## Legendre coefficients of an excess property and their Redlich–Kister form

### Definitions and result

Consider a substitutional semiconductor alloy in which atoms A and B share one lattice, with mole fractions $x_A+x_B=1$. At fixed temperature and pressure its excess molar volume is

$$V^E=V_m-x_AV_A-x_BV_B ,$$

where $V_m$ is the molar volume of the alloy and $V_A$, $V_B$ are those of the pure components in the same crystal structure. The composition variable and the reduced excess volume are

$$u=x_A-x_B,\qquad x_Ax_B=\frac{1-u^2}{4},\qquad Q(u)=\frac{V^E}{x_Ax_B}.$$

By its definition $V^E$ vanishes at both pure components. Assume also that it is continuously differentiable over the closed composition range. Then $Q$ has finite limits at $u=\pm1$, and with these limits as end values it is continuous on $-1\le u\le1$.

Two expansions of $Q$, each truncated at order $N$, are compared:

$$Q_N(u)=\sum_{n=0}^{N}c_nP_n(u)=\sum_{k=0}^{N}L_k^{(N)}u^k .$$

The first is the Legendre form and the second the Redlich–Kister form. The Legendre polynomials are defined by Rodrigues' formula,

$$P_n(u)=\frac{1}{2^n n!}\frac{d^n}{du^n}(u^2-1)^n .$$

"Best fit" means the polynomial of degree at most $N$ that minimises

$$E_N=\int_{-1}^{1}\left[Q(u)-Q_N(u)\right]^2du ,$$

so that deviations of $Q$, not of $V^E$, carry uniform weight in composition.

**Result.** The best fit has

$$c_n=\frac{2n+1}{2}\int_{-1}^{1}P_n(u)\,Q(u)\,du ,$$

and these coefficients do not depend on $N$. For $N=3$,

$$L_0=c_0-\frac{c_2}{2},\qquad L_1=c_1-\frac{3c_3}{2},\qquad L_2=\frac{3c_2}{2},\qquad L_3=\frac{5c_3}{2}.$$

The statement concerns a function of composition, so it holds equally for the excess Gibbs energy $G^E$ under the same smoothness premise. Exchanging the labels A and B replaces $u$ by $-u$ and reverses the signs of the odd coefficients in both forms.

### First derivation: orthogonality from Rodrigues' formula

**Orthogonality.** Let $f$ be a polynomial. Insert Rodrigues' formula into $\int fP_n\,du$ and integrate by parts $n$ times. Every derivative of $(u^2-1)^n$ of order below $n$ retains a factor $u^2-1$, so the boundary terms vanish and

$$\int_{-1}^{1}fP_n\,du=\frac{(-1)^n}{2^n n!}\int_{-1}^{1}f^{(n)}(u)\,(u^2-1)^n\,du .$$

If the degree of $f$ is below $n$, then $f^{(n)}=0$ and the integral is zero. Taking $f=P_m$ with $m<n$ gives $\int P_mP_n\,du=0$.

**Norm.** For $f=P_n$ the leading coefficient is $(2n)!/(2^n n!^2)$, hence $f^{(n)}=(2n)!/(2^n n!)$. The factor $(-1)^n$ turns $(u^2-1)^n$ into $(1-u^2)^n$:

$$\int_{-1}^{1}P_n^2\,du=\frac{(2n)!}{2^{2n}n!^2}\int_{-1}^{1}(1-u^2)^n\,du .$$

The substitution $u=2x-1$ makes the remaining integral a beta function,

$$\int_{-1}^{1}(1-u^2)^n\,du=2^{2n+1}\int_0^1x^n(1-x)^n\,dx=2^{2n+1}\frac{n!^2}{(2n+1)!},$$

and therefore

$$\int_{-1}^{1}P_mP_n\,du=\frac{2}{2n+1}\,\delta_{mn}.$$

**Best coefficients.** Let $b_n$ be trial coefficients and let $c_n$ denote the integral given in the result. Then $\int P_nQ\,du=2c_n/(2n+1)$. Expanding the square and using orthogonality,

$$E_N=\int_{-1}^{1}Q^2du+\sum_{n=0}^{N}\frac{2}{2n+1}\left(b_n^2-2b_nc_n\right).$$

Completing each square gives

$$E_N=\int_{-1}^{1}Q^2du-\sum_{n=0}^{N}\frac{2c_n^2}{2n+1}+\sum_{n=0}^{N}\frac{2}{2n+1}(b_n-c_n)^2 .$$

The last sum is smallest, namely zero, at $b_n=c_n$. Each term contains one coefficient, so adding a term of order $N+1$ leaves the earlier minimising values in place. This proves the formula for $c_n$ and its independence of truncation.

The minimum also gives the root-mean-square residual of the reduced property,

$$r_N=\sqrt{\frac{1}{2}\int_{-1}^{1}Q^2du-\sum_{n=0}^{N}\frac{c_n^2}{2n+1}} .$$

By Weierstrass' theorem a continuous $Q$ can be approximated uniformly by polynomials. The best fit of sufficiently high degree has a residual no larger than theirs, so $r_N\to0$ as $N\to\infty$. The infinite Legendre series therefore represents $Q$ in the mean-square sense.

**Conversion.** Rodrigues' formula gives

$$P_0=1,\quad P_1=u,\quad P_2=\frac{3u^2-1}{2},\quad P_3=\frac{5u^3-3u}{2}.$$

Substitution into the third-order sum yields

$$Q_3=\left(c_0-\frac{c_2}{2}\right)+\left(c_1-\frac{3c_3}{2}\right)u+\frac{3c_2}{2}u^2+\frac{5c_3}{2}u^3 .$$

Powers of $u$ are linearly independent, so comparison with $\sum L_ku^k$ gives the four stated relations. Their inverse is

$$c_0=L_0+\frac{L_2}{3},\qquad c_1=L_1+\frac{3L_3}{5},\qquad c_2=\frac{2L_2}{3},\qquad c_3=\frac{2L_3}{5}.$$

### Second derivation: successive power fits and their moments

This route starts from ordinary powers and uses no orthogonality relation in advance. It finds what a best fit gains when its degree is raised by one.

**The increment.** Put $x=x_A$, so $u=2x-1$ and $du=2\,dx$. Let $q_N(x)$ be the best fit of degree at most $N$. It is unique, because the quadratic part of the squared deviation, $\int_0^1 q^2dx$, is positive for every nonzero polynomial $q$. Setting the derivatives with respect to its power coefficients to zero gives

$$\int_0^1x^j\left[Q-q_N\right]dx=0,\qquad j=0,\dots,N .$$

Define $q_{-1}=0$ and $d_N=q_N-q_{N-1}$. Subtracting the conditions for $N$ and $N-1$ leaves

$$\int_0^1x^jd_N\,dx=0,\qquad j=0,\dots,N-1 .$$

Write $d_N=\sum_{k=0}^{N}a_kx^k$. The moments of $d_N$ are values at $s=j$ of the rational function

$$F(s)=\sum_{k=0}^{N}\frac{a_k}{s+k+1}.$$

Over the common denominator, the numerator of $F$ has degree at most $N$. It vanishes at the $N$ points $s=0,\dots,N-1$, so with one constant $\gamma_N$

$$F(s)=\gamma_N\frac{s(s-1)\cdots(s-N+1)}{(s+1)(s+2)\cdots(s+N+1)},$$

where the numerator product is 1 for $N=0$. Multiplying by $s+k+1$ and setting $s=-k-1$ isolates $a_k$:

$$a_k=\gamma_N\,(-1)^{N-k}\frac{(N+k)!}{k!^2\,(N-k)!}.$$

Thus $d_N=\gamma_NS_N$, with

$$S_N(x)=\sum_{k=0}^{N}(-1)^{N-k}\frac{(N+k)!}{k!^2(N-k)!}x^k .$$

**Identification.** In the variable $x$, Rodrigues' formula reads $P_N=(1/N!)\,d^N[x^N(x-1)^N]/dx^N$. Expanding $(x-1)^N$ by the binomial theorem and differentiating term by term reproduces the sum above. Hence $S_N(x)=P_N(2x-1)$.

**The amplitude.** The moment conditions on $Q-q_N$ imply $\int_0^1S_N(Q-q_N)dx=0$. Here $q_N=q_{N-1}+\gamma_NS_N$, and $\int_0^1S_Nq_{N-1}dx=0$ because the moments of $S_N$ below order $N$ vanish. Therefore

$$\gamma_N=\frac{\int_0^1S_NQ\,dx}{\int_0^1S_N^2dx}.$$

In the denominator, only the leading term of one factor $S_N$ contributes. Its coefficient is $(2N)!/N!^2$, and the moment of order $N$ is $F(N)/\gamma_N=N!^2/(2N+1)!$. Their product gives

$$\int_0^1S_N^2dx=\frac{1}{2N+1}.$$

Returning to $u$,

$$\gamma_N=\frac{2N+1}{2}\int_{-1}^{1}P_N(u)Q(u)\,du=c_N .$$

Since $q_N=\sum_{n=0}^{N}d_n$, each new degree adds one term $c_NP_N$ and leaves all earlier terms unchanged. This is the first part of the result.

**Conversion by solving the power fit.** Let $M_j=\int_{-1}^{1}u^jQ\,du$. For a cubic fit in powers of $u$, the minimum conditions separate by parity:

$$\begin{aligned}
2L_0+\tfrac23L_2&=M_0, & \tfrac23L_0+\tfrac25L_2&=M_2,\\
\tfrac23L_1+\tfrac25L_3&=M_1, & \tfrac25L_1+\tfrac27L_3&=M_3 .
\end{aligned}$$

The determinants of the two pairs are $16/45$ and $16/525$. Solving them,

$$\begin{aligned}
L_0&=\frac{9M_0-15M_2}{8}, & L_2&=\frac{45M_2-15M_0}{8},\\
L_1&=\frac{75M_1-105M_3}{8}, & L_3&=\frac{175M_3-105M_1}{8}.
\end{aligned}$$

The coefficient integrals, written with the same moments, are

$$c_0=\frac{M_0}{2},\quad c_1=\frac{3M_1}{2},\quad c_2=\frac{15M_2-5M_0}{4},\quad c_3=\frac{35M_3-21M_1}{4}.$$

The first and third give $M_0=2c_0$ and $M_2=(4c_2+10c_0)/15$. The second and fourth give $M_1=2c_1/3$ and $M_3=(4c_3+14c_1)/35$. Substitution into the solved power fit yields

$$\begin{aligned}
L_0&=\frac{18c_0-4c_2-10c_0}{8}=c_0-\frac{c_2}{2},\\
L_1&=\frac{50c_1-12c_3-42c_1}{8}=c_1-\frac{3c_3}{2},\\
L_2&=\frac{12c_2+30c_0-30c_0}{8}=\frac{3c_2}{2},\\
L_3&=\frac{20c_3+70c_1-70c_1}{8}=\frac{5c_3}{2}.
\end{aligned}$$

The conversion is thus obtained from the normal equations, without collecting powers in a Legendre sum.

### A model alloy

Take a model semiconductor alloy whose excess volume is

$$V^E=\frac{W\,x_Ax_B}{1+b(x_A-x_B)},\qquad Q(u)=\frac{W}{1+bu},$$

with assumed parameters $W=$ 0.2 cm³/mol and $b=$ 0.5. Since $|b|<1$, $Q$ is continuous on the full interval. Its mean over $u$ is

$$c_0=\frac{W}{2b}\ln\frac{1+b}{1-b}.$$

The other coefficients follow from their integrals. To raise the order from 3 to 4, use $P_4=(35u^4-30u^2+3)/8$. The added term $c_4P_4$ changes the power coefficients by

$$\Delta L_0=\frac{3c_4}{8},\qquad \Delta L_2=-\frac{15c_4}{4},\qquad L_4=\frac{35c_4}{8},$$

while $L_1$ and $L_3$ stay fixed. All entries below are in cm³/mol.

| Order $k$ | $c_k$, $N=3$ | $c_k$, $N=4$ | $L_k$, $N=3$ | $L_k$, $N=4$ |
|---|---|---|---|---|
| 0 | 0.2197 | 0.2197 | 0.1985 | 0.2001 |
| 1 | -0.1183 | -0.1183 | -0.0979 | -0.0979 |
| 2 | 0.0424 | 0.0424 | 0.0636 | 0.0479 |
| 3 | -0.0136 | -0.0136 | -0.0341 | -0.0341 |
| 4 | – | 0.0042 | – | 0.0183 |

Adding the fourth-order term lowers $L_2$ by 25 percent, whereas $c_2$ is unchanged. The root-mean-square residual of $Q$ falls from 0.00145 cm³/mol at $N=3$ to 0.00039 cm³/mol at $N=4$.

The plot below shows the second-order coefficients of both forms against $b$, with $W$ held at 0.2 cm³/mol. A single curve gives $c_2$ for both truncations, whereas the two values of $L_2$ separate as $b$ grows. At large $b$ the added term even reverses the sign of $L_2$.

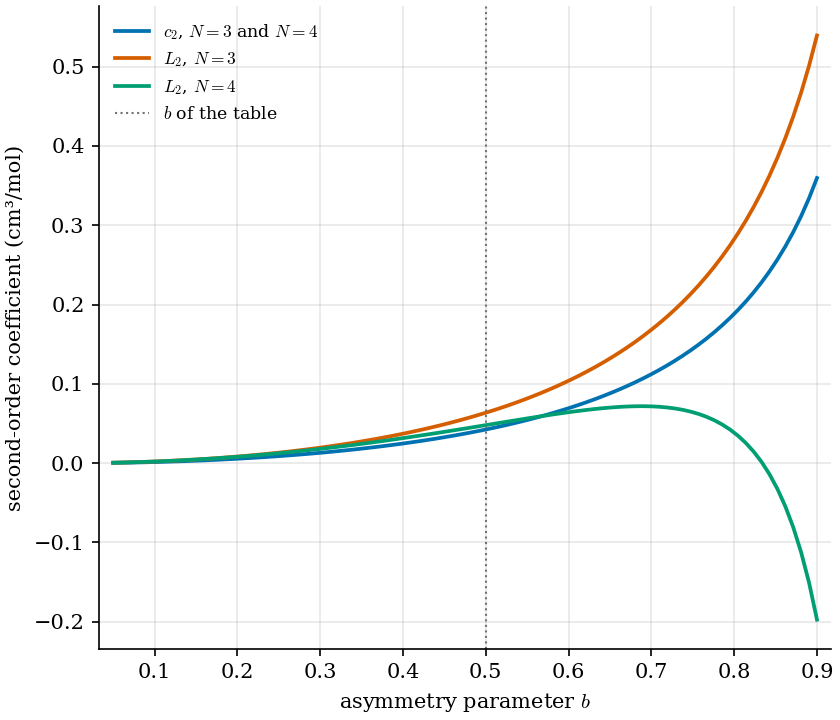

At equal mole fractions, $u=0$ and the truncated excess volume is $L_0/4$. It is therefore $L_0$, not $c_0$, that fixes the fitted equimolar value.

### What each route assumes

Both routes assume that $Q$ is continuous on the whole interval and that squared deviations of $Q$ are weighted uniformly in $u$. Neither assumes a microscopic solution model.

The first route takes the Legendre polynomials as given by Rodrigues' formula. It uses integration by parts and the beta integral to obtain orthogonality, and then completes squares. Its conversion rests on the linear independence of powers.

The second route takes the sequence of best power fits as given. It uses the uniqueness of each fit and the zeros of a rational function to find the increment. Rodrigues' formula enters to identify that increment with $P_N$. Its conversion rests on the solvability of the cubic normal equations.

The weighting premise matters. Suppose $Q=c_0+c_2P_2$, but the fit minimises uniformly weighted squared deviations of $V^E$. The weight on deviations of $Q$ is then $(x_Ax_B)^2=(1-u^2)^2/16$. A fit with a constant alone gives

$$b_0=c_0+c_2\frac{\int_{-1}^{1}(1-u^2)^2P_2\,du}{\int_{-1}^{1}(1-u^2)^2du}=c_0-\frac{2c_2}{7}.$$

Including $P_2$ restores $b_0=c_0$, so for $c_2\ne0$ the leading coefficient changes with truncation.

Uniform weights on discrete data do not by themselves replace the integral. For the same $Q$ sampled with equal weights at $u=-1,-\tfrac12,0,\tfrac12,1$, the sum of $P_2$ is $5/4$. The constant fit is then $b_0=c_0+c_2/4$, and it again changes to $c_0$ when $P_2$ is included. For discrete data with a unique fit at each order, truncation independence is guaranteed if the weighted sums of $P_mP_n$ vanish for all distinct orders retained in the fits being compared, because the sum of squared deviations then separates into terms with one coefficient each.